Lay a weak, motionless ripple of potential across a sea of electrons. They thin out where their potential energy is raised and gather where it is lowered. How strongly they do so depends on how closely the crests are spaced, and the three panels below take that dependence apart, one ingredient at a time. The sea is an idealized metal: perfectly uniform, at zero temperature, with electrons that respond independently to the total potential they feel.

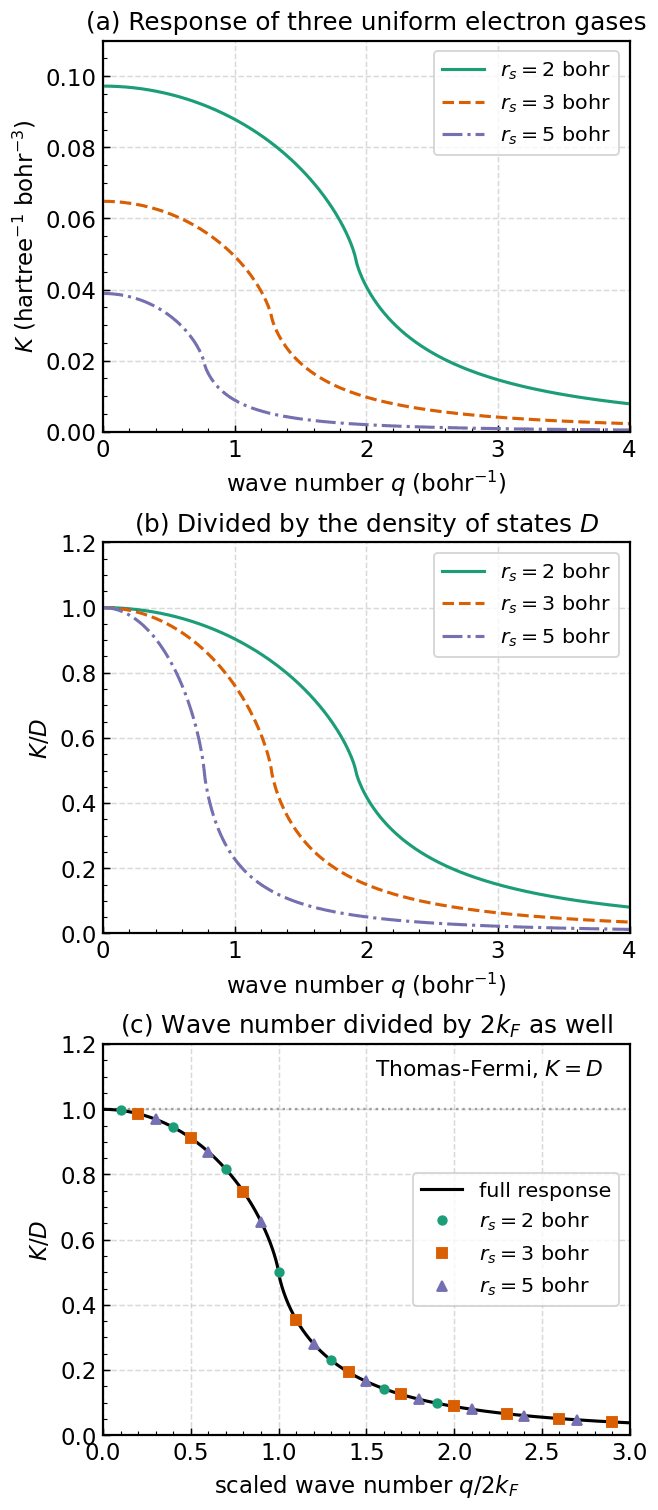

**First, the height.** In panel (a), $K$ is the size of the density ripple divided by the size of the potential ripple, and $q$ is $2\pi$ divided by the wavelength. The label $r_s$ is the radius of a sphere that holds one electron on average, so a larger $r_s$ means a thinner gas.

Compare the teal and orange curves at the left edge, where the ripples are very long. The teal gas has $(3/2)^3\approx3.4$ times as many electrons per volume, yet its response is only about $0.097/0.065\approx1.5$ times as large. Whatever sets the height, it is not simply the number of electrons. To find what does, recall that electrons fill the available states from the bottom up, and a full state admits no more. A long ripple can only mix states of nearly equal wave vector. Deep in the sea those are all occupied, so only electrons near the surface can rearrange. What counts is therefore $D$, the number of states per volume and energy at the top of the filled range. It grows only as $1/r_s$, which gives the factor 3/2 you just read off.

**Second, the width.** Panel (b) divides each curve by its own $D$. The left ends now meet, and what still separates the gases is how far to the right each response holds up.

Find where the teal curve passes through one half: a little before $q=2$, at about 1.9 bohr$^{-1}$. Multiply by its $r_s$ and you get 3.8. Now do the same for the other two curves. The product comes back each time, within the accuracy of your eye, so the three widths are set by one rule.

The rule comes from the filled states. Arranged by wave vector, they form a ball of radius $k_F$, and $k_F$ is proportional to $1/r_s$. A ripple mixes states whose wave vectors differ by $q$. As long as $q$ is shorter than the ball's diameter, $2k_F$, it can link two points on the surface, which have equal energy. Once $q$ is longer than the diameter, no such pair exists, and every rearrangement has an energy cost. The halfway point you just located is exactly this diameter.

**Third, the shape.** Panel (c) measures $q$ in units of that diameter, and the markers from all three gases fall on one black curve. Nothing is left to tell them apart, because independent electrons in a uniform gas have only one length to measure a ripple against, $1/k_F$. Had we plotted the response to a potential applied from outside, the electrons' mutual repulsion would have brought in a second length, and these two rescalings would no longer merge the curves.

The dotted line is the Thomas-Fermi approximation, which treats each small region as if it were a piece of uniform gas and so gives $K=D$ for every ripple. Follow the black curve until it has dropped a tenth below that line. You are at roughly half the diameter, or $q\approx k_F$. For the teal gas, with $k_F\approx0.96$ bohr$^{-1}$, that is a wavelength of about 6.5 bohr. The approximation is good for ripples much longer than this, and it fails steadily as they shorten.

**Now go back to panel (a)** and compare teal with orange once more, this time at the right edge. The heights are roughly 0.008 and 0.002, a ratio between three and four, where at the left edge it was 1.5. That is close to the ratio of the densities themselves. Here $q$ exceeds the diameter of both balls, so every electron, however deep, is linked to an empty state. For very large $q$ the energy cost is nearly the same for all of them, about $q^2/2$ in atomic units, and each electron contributes almost equally.

So one curve carries two different head counts. Long ripples sense the states at the surface of the sea; short ones sense all the electrons in it. The steep descent in between marks the width of the filled ball.